# Product-purity limit for hydrogen reduction of a halide residue

A halogen-based etch step has left a solid halide $\mathrm{MX}_n$ on a metal M. Molecular hydrogen is to restore the surface through the reaction

$$\mathrm{MX}_n(\mathrm s)+\tfrac n2\,\mathrm H_2(\mathrm g)=\mathrm M(\mathrm s)+n\,\mathrm{HX}(\mathrm g).\tag{1}$$

The problems below share four premises.

- The temperature $T$ is uniform, the reactor is held at total pressure $P$, and no work other than expansion work is exchanged.
- The gas is an ideal mixture of $\mathrm H_2$ and monomeric HX, with an inert carrier where one is mentioned. No reaction other than (1) takes place, and neither solid evaporates.
- M and $\mathrm{MX}_n$ are separate pure solids. Their chemical potentials are set equal to the standard values, a premise that Problem 5 relaxes.
- The standard pressure is $p^\circ=1$ bar, and a hat marks a pressure relative to it: $\hat p=p/p^\circ$. The standard reaction quantities $\Delta G^\circ$, $\Delta H^\circ$ and $\Delta S^\circ$ refer to the temperature $T$ and to one mole of $\mathrm{MX}_n$ consumed. $R$ is the gas constant.

## Problem 1. The Gibbs energy of reaction

Find the change of Gibbs energy per mole of halide reduced, as a function of the partial pressures of $\mathrm H_2$ and HX.

**Solution.** At fixed temperature a pure ideal gas obeys $d\mu=(RT/p)\,dp$. In an ideal mixture each component has the chemical potential that it would have alone at its partial pressure $p_i$. Integration from $p^\circ$ to $p_i$ gives

$$\mu_i=\mu_i^\circ+RT\ln\hat p_i .\tag{2}$$

Let $\xi$ be the amount of halide reduced. An advance $d\xi$ changes the amounts of $\mathrm{MX}_n$, $\mathrm H_2$, M and HX by $-d\xi$, $-\tfrac n2 d\xi$, $+d\xi$ and $+n\,d\xi$. At fixed $T$ and $P$ we have $dG=\sum_i\mu_i\,dN_i$, so

$$\Delta_rG\equiv\left(\frac{\partial G}{\partial\xi}\right)_{T,P}=\mu_{\mathrm M}+n\mu_{\mathrm{HX}}-\mu_{\mathrm{MX}_n}-\frac n2\mu_{\mathrm H_2}.\tag{3}$$

The four standard potentials combine to $\Delta G^\circ$. The gases add $nRT\ln\hat p_{\mathrm{HX}}-\tfrac n2RT\ln\hat p_{\mathrm H_2}$, and taking out the common factor $nRT$ leaves

$$\Delta_rG=\Delta G^\circ+nRT\ln Q,\qquad Q\equiv\frac{\hat p_{\mathrm{HX}}}{\sqrt{\hat p_{\mathrm H_2}}}.\tag{4}$$

The amounts of the solids do not appear. In a gas of fixed composition, $\Delta_rG$ therefore keeps its value while the residue is consumed.

## Problem 2. The purity limit

(a) Find the condition that the gas must meet for the reduction to proceed. (b) Show that it does not depend on how equation (1) is scaled. (c) Express it as a largest mole fraction of HX, and find the effect of an inert carrier.

**Solution.** (a) By the second law, a spontaneous change at fixed $T$ and $P$ lowers $G$. A net advance $d\xi>0$ thus requires $\Delta_rG<0$. Dividing (4) by $nRT$ and exponentiating shows that the reduction proceeds only if

$$\boxed{\;\frac{\hat p_{\mathrm{HX}}}{\sqrt{\hat p_{\mathrm H_2}}}<K\equiv\exp\!\left(-\frac{\Delta G^\circ}{nRT}\right)\;}\tag{5}$$

This is the product-purity limit. With it, (4) becomes

$$\Delta_rG=nRT\ln(Q/K).\tag{6}$$

At $Q=K$ the two solids coexist with the gas. For $Q>K$ the permitted direction is the reverse one, in which HX halogenates the metal. A positive $\Delta G^\circ$ does not forbid reduction: it gives $K<1$, and a gas sufficiently poor in HX still satisfies (5). The inequality contains no rate constant, so it is a necessary condition and guarantees no particular rate.

(b) Multiplying (1) by a number $s$ multiplies both the standard Gibbs energy and the number of HX molecules by $s$. Their ratio, which fixes $K$, is unchanged. Thus $K$ is the equilibrium constant per mole of HX formed, and the equilibrium constant of (1) as written is $K^n$.

(c) With mole fractions $y_i=p_i/P$, condition (5) reads

$$\frac{y_{\mathrm{HX}}}{\sqrt{y_{\mathrm H_2}}}<\kappa\equiv K\sqrt{\frac{p^\circ}{P}}.\tag{7}$$

Without a carrier, put $y_{\mathrm{HX}}=y$ and $y_{\mathrm H_2}=1-y$. The left side of (7) increases with $y$, and equality gives $y^2+\kappa^2y-\kappa^2=0$. The positive root is the limit:

$$y<y^*=\frac\kappa2\left(\sqrt{\kappa^2+4}-\kappa\right).\tag{8}$$

For small $\kappa$ the expansion is $y^*=\kappa-\kappa^2/2+\dots$. To leading order the tolerated mole fraction then falls as $P^{-1/2}$, while the tolerated partial pressure $y^*P$ rises as $P^{1/2}$.

Diluting a given mixture $f$-fold with an HX-free carrier at fixed $P$ divides both partial pressures by $f$. It divides $Q$ by $\sqrt f$, just as an $f$-fold reduction of the total pressure would.

## Problem 3. The threshold temperature

Take $\Delta H^\circ>0$ and $\Delta S^\circ$ to be independent of temperature over a range in which both solids persist. Find how $K$ varies with $T$, and the temperature above which a gas of given $Q$ can reduce the halide.

**Solution.** Substituting $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ into (5) gives

$$\ln K=\frac{\Delta S^\circ}{nR}-\frac{\Delta H^\circ}{nRT},\qquad\frac{d\ln K}{dT}=\frac{\Delta H^\circ}{nRT^2}>0 .\tag{9}$$

Heating relaxes the limit, at a rate set by the reaction enthalpy per mole of HX. At fixed $Q$, equation (4) is linear in temperature:

$$\Delta_rG=\Delta H^\circ-T\left(\Delta S^\circ-nR\ln Q\right).$$

If the bracket is zero or negative, $\Delta_rG$ is positive throughout the range. If the bracket is positive, reduction requires

$$T>T^*=\frac{\Delta H^\circ}{\Delta S^\circ-nR\ln Q}.\tag{10}$$

Each tenfold decrease of $Q$ adds $nR\ln10$ to the denominator, so purification lowers the threshold through a logarithm.

## Problem 4. Carrying the product away

The reaction produces HX, so even a pure hydrogen feed is subject to (5). Let the residue contain $\Gamma$ moles of halide per unit area and cover an area $A$.

(a) Find the largest amount of HX that one mole of initially pure $\mathrm H_2$ can produce. Deduce a lower bound on the cleaning time at a molar feed rate $\dot N$, treating each portion of the stream as a closed batch at pressure $P$.

(b) The same residue lies on the floor of a cylindrical hole of diameter $d$ and depth $L\gg d$. The walls are inert and scatter diffusely, and the mean free path is much longer than $d$. Taking transport to be steady Knudsen diffusion, bound the time needed to clear the floor.

(c) Combine the two bounds into one that is independent of $P$.

**Solution.** (a) Start with $N_0$ moles of $\mathrm H_2$ and excess halide, and define the yield $\eta=n\xi/N_0$. The gas contains $N_0\eta$ moles of HX and $N_0(1-\eta/2)$ moles of $\mathrm H_2$, or $N_0(1+\eta/2)$ in all. Hence

$$Q^2=\hat P\,\frac{y^2}{1-y}=\hat P\,\frac{\eta^2}{1-\eta^2/4}.$$

As $\eta$ runs from 0 to 2, $Q$ rises monotonically from zero to infinity. By (6), $G$ first falls and then rises, with a single minimum at $Q=K$. There $\eta^2=\kappa^2(1-\eta^2/4)$, which gives

$$\eta^*=\frac{2\kappa}{\sqrt{4+\kappa^2}}<\kappa .\tag{11}$$

Removing the residue releases $n\Gamma A$ moles of HX, so it takes at least $n\Gamma A/\eta^*$ moles of hydrogen. Since $\eta^*<\kappa$, the cleaning time obeys

$$t>t_{\mathrm f}=\frac{n\Gamma A}{\kappa\dot N}.\tag{12}$$

(b) For a long cylinder the Knudsen diffusion coefficient is

$$D=\frac{d\,\bar v}{3},\qquad\bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $m$ is the mass of an HX molecule and $k_B$ is Boltzmann's constant. In the steady state the molar flux $J$ is the same at every depth. Fick's law with concentration $p/RT$ then gives

$$J=\frac{D\,(p_{\mathrm{floor}}-p_{\mathrm{mouth}})}{RTL}$$

in terms of the HX pressures at the two ends.

Condition (5) applies at the floor with the local partial pressures. Hydrogen diffuses inward, so its pressure at the floor does not exceed that at the mouth, which is at most $P$. Therefore $p_{\mathrm{floor}}<p^\circ K\sqrt{\hat P}=\kappa P$. With $p_{\mathrm{mouth}}\ge0$ it follows that $J<D\kappa P/(RTL)$. The floor must release $n\Gamma$ moles of HX per unit area, so

$$t>t_{\mathrm h}=\frac{n\Gamma RTL}{D\kappa P}.\tag{13}$$

Neither (12) nor (13) involves a surface rate constant. A catalyst for (1) cannot bring the time below them.

(c) At fixed $\dot N$ and $T$, equation (7) gives $t_{\mathrm f}\propto P^{1/2}$ and $t_{\mathrm h}\propto P^{-1/2}$. Lowering the pressure eases the supply bound and tightens the diffusion bound. The time must exceed the larger of the two, which is at least their geometric mean. Using $\kappa^2P=K^2p^\circ$,

$$t>t_{\min}=\sqrt{t_{\mathrm f}\,t_{\mathrm h}}=\frac{n\Gamma}{K}\sqrt{\frac{ARTL}{\dot N D\,p^\circ}}.\tag{14}$$

This holds at every pressure at which the premises of (a) and (b) are met.

## Problem 5. Solids outside their standard states

Let the chemical potentials of the metal and the halide exceed their standard values by $\delta_{\mathrm M}$ and $\delta_{\mathrm{MX}}$, and let their molar volumes be $V_{\mathrm M}$ and $V_{\mathrm{MX}}$. (a) Find the new limit. (b) Find $\delta_{\mathrm M}$ for a linearly elastic cubic (100) film on a rigid substrate that does not expand, if the film is free of stress at $T_0$. (c) Find $\delta_{\mathrm{MX}}$ for flat patches of thickness $b$ that shrink sideways. Covered metal has a surface and interface energy higher by $\Delta\gamma$ per unit area than bare metal, and the patch edges are assigned no energy.

**Solution.** (a) Equation (3) gains the term $\delta_{\mathrm M}-\delta_{\mathrm{MX}}$. The steps of Problem 2 then give (5) with $K$ replaced by

$$K'=K\exp\!\left(\frac{\delta_{\mathrm{MX}}-\delta_{\mathrm M}}{nRT}\right).\tag{15}$$

Excess energy in the halide relaxes the limit, and excess energy in the metal tightens it. For constant shifts, (7), (8) and (11) to (14) hold with $K'$ in place of $K$.

(b) With a constant linear expansion coefficient $\alpha$, both in-plane elastic strains equal $-e$, where $e=\alpha(T-T_0)$. If $z$ is the normal strain, the elastic energy density is

$$w=\tfrac12C_{11}\left(2e^2+z^2\right)+C_{12}\left(e^2-2ez\right).$$

A traction-free surface requires $\partial w/\partial z=0$, so $z=2C_{12}e/C_{11}$. Metal that grows onto the surface in register with the film takes up the same strain. To second order in $e$,

$$\delta_{\mathrm M}=V_{\mathrm M}Ye^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.\tag{16}$$

(c) Removing one mole of halide uncovers an area $V_{\mathrm{MX}}/b$, so

$$\delta_{\mathrm{MX}}=\frac{\Delta\gamma\,V_{\mathrm{MX}}}{b}.\tag{17}$$

## Problem 6. Aluminium fluoride on aluminium

For $\mathrm{AlF_3}+\tfrac32\mathrm H_2=\mathrm{Al}+3\,\mathrm{HF}$ we have $n=3$. Represent this residue by a model with the assumed, temperature-independent values $\Delta H^\circ=$ 700 kJ/mol and $\Delta S^\circ=$ 290 J/(mol K), and an assumed molar volume $V_{\mathrm{MX}}=$ 30 cm³/mol. Both phases are taken to remain solid. All results that rest on these and later assumed values are the model's and are not data for the real compound.

The residue is 1 nm thick and covers a wafer of diameter 300 mm. It is treated at 700 K and 1000 Pa, with a feed of 0.001 mol/s and an allowed time of 600 s.

(a) Find the purity limit at this temperature, and at 600 K and 800 K.

(b) Can hydrogen with an HF mole fraction of 10⁻⁹ reduce the residue? Find the temperature and the pressure at which the answer changes.

(c) For an HF-free feed, bound the cleaning time. The wafer has a hole of diameter 50 nm and depth 1000 nm with residue on its floor, and the mass of HF is 20 amu.

(d) Decide whether the shifts of Problem 5 alter the conclusions. Assume $V_{\mathrm M}=$ 10 cm³/mol, $\Delta\gamma=$ 1 J/m² and an elastic (100) film free of stress at an assumed $T_0=$ 293 K.

(e) Find how small $\Delta G^\circ$ would have to be for the supply bound to permit cleaning in the allowed time.

**Solution.** (a) Equations (5), (7) and (8) give the following values at the stated pressure.

| $T$ (K) | $\Delta G^\circ$ (kJ/mol) | $K$ | $y^*$ |
|---|---|---|---|
| 600 | 526 | 5.45 × 10⁻¹⁶ | 5.45 × 10⁻¹⁵ |
| 700 | 497 | 4.35 × 10⁻¹³ | 4.35 × 10⁻¹² |
| 800 | 468 | 6.52 × 10⁻¹¹ | 6.52 × 10⁻¹⁰ |

At the process temperature the HF partial pressure must stay below 4.35 × 10⁻⁹ Pa.

(b) The feed has $Q=y\sqrt{\hat P/(1-y)}=$ 1.00 × 10⁻¹⁰, which is 230 times $K$. By (6), $\Delta_rG=$ 95.0 kJ/mol. This is positive, so the feed cannot reduce the residue, and the permitted reaction is fluorination of bare aluminium.

Temperature is varied in the figure, which shows the model's limit $y^*$ from (8) at the process pressure of 1000 Pa and, for comparison, at 10 Pa and 1 bar. Reduction is permitted only below the curve for the given pressure, so the feed with $y=$ 10⁻⁹ must be heated past the point where that curve crosses the horizontal line, which is the threshold $T^*$ of (10). The limit rises steeply with temperature, whereas a hundredfold drop in pressure raises it only tenfold.

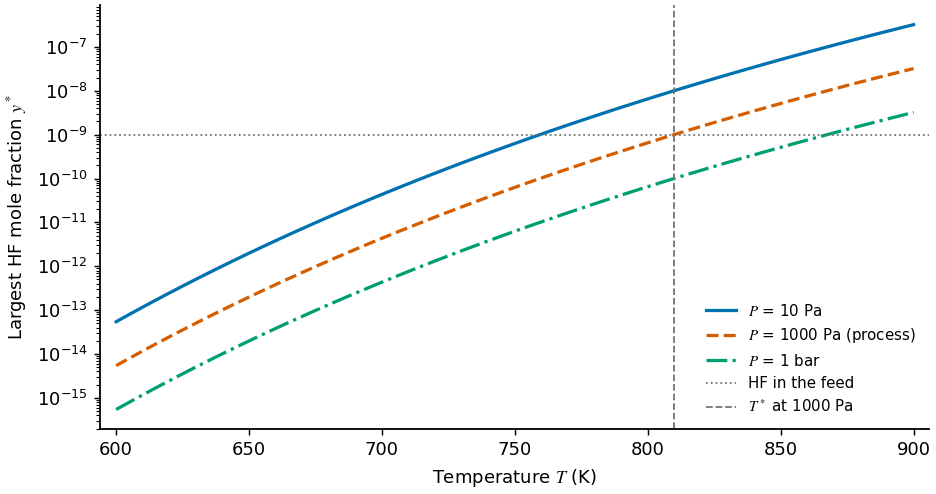

At the same pressure, (10) puts the threshold at $T^*=$ 810 K. At the original temperature, solving (7) for the pressure gives

$$P<P^*=p^\circ K^2\,\frac{1-y}{y^2},$$

with $P^*=$ 0.0189 Pa.

(c) The coverage is $\Gamma=b/V_{\mathrm{MX}}=$ 3.33 × 10⁻⁵ mol/m², so the wafer must release 7.07 × 10⁻⁶ mol of HF. The largest yield is $\eta^*=$ 4.35 × 10⁻¹², and at least 1.63 × 10⁶ mol of hydrogen is needed. Equation (12) gives $t_{\mathrm f}=$ 1.63 × 10⁹ s.

In the hole, $\bar v=$ 861 m/s and $D=$ 1.43 × 10⁻⁵ m²/s, so (13) gives $t_{\mathrm h}=$ 9.34 × 10⁶ s. The supply bound is the larger one at this pressure. By (14), no choice of pressure within the premises brings the time below $t_{\min}=$ 1.23 × 10⁸ s, which is 2.05 × 10⁵ times the allowed time.

(d) The compiled room-temperature values for aluminium are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke), and the compiled expansion coefficient is $\alpha=$ 23.1 ppm/K (Kaye and Laby Online). The model holds all three constant up to the process temperature. Equation (16) then gives $Y=$ 98.8 GPa, $e=$ 0.00940 and $\delta_{\mathrm M}=$ 87.3 J/mol. The strain multiplies $K$ by 0.995.

Equation (17) gives $\delta_{\mathrm{MX}}=$ 30 kJ/mol, and the two shifts together give $K'/K=$ 5.55. The feed of part (b) still exceeds the limit, by a factor of 41.5. The bound (14) falls to 2.22 × 10⁷ s and remains longer than the allowed time. Both conclusions stand.

(e) Return to solids in their standard states and call the allowed time $t_{\mathrm p}$. Inserting (5) and (7) into (12), the requirement $t_{\mathrm f}<t_{\mathrm p}$ becomes

$$\Delta G^\circ<nRT\,\ln\!\left(\frac{\dot N\,t_{\mathrm p}}{n\Gamma A}\sqrt{\frac{p^\circ}{P}}\right).\tag{18}$$

The right side is 238 kJ/mol and does not depend on the assumed enthalpy and entropy. It is less than half of the model's 497 kJ/mol. Any pure trihalide residue of this coverage whose $\Delta G^\circ$ exceeds the bound (18), the model aluminium fluoride among them, cannot be cleared by reaction (1) under the stated conditions, even with an HF-free feed and arbitrarily fast surface kinetics.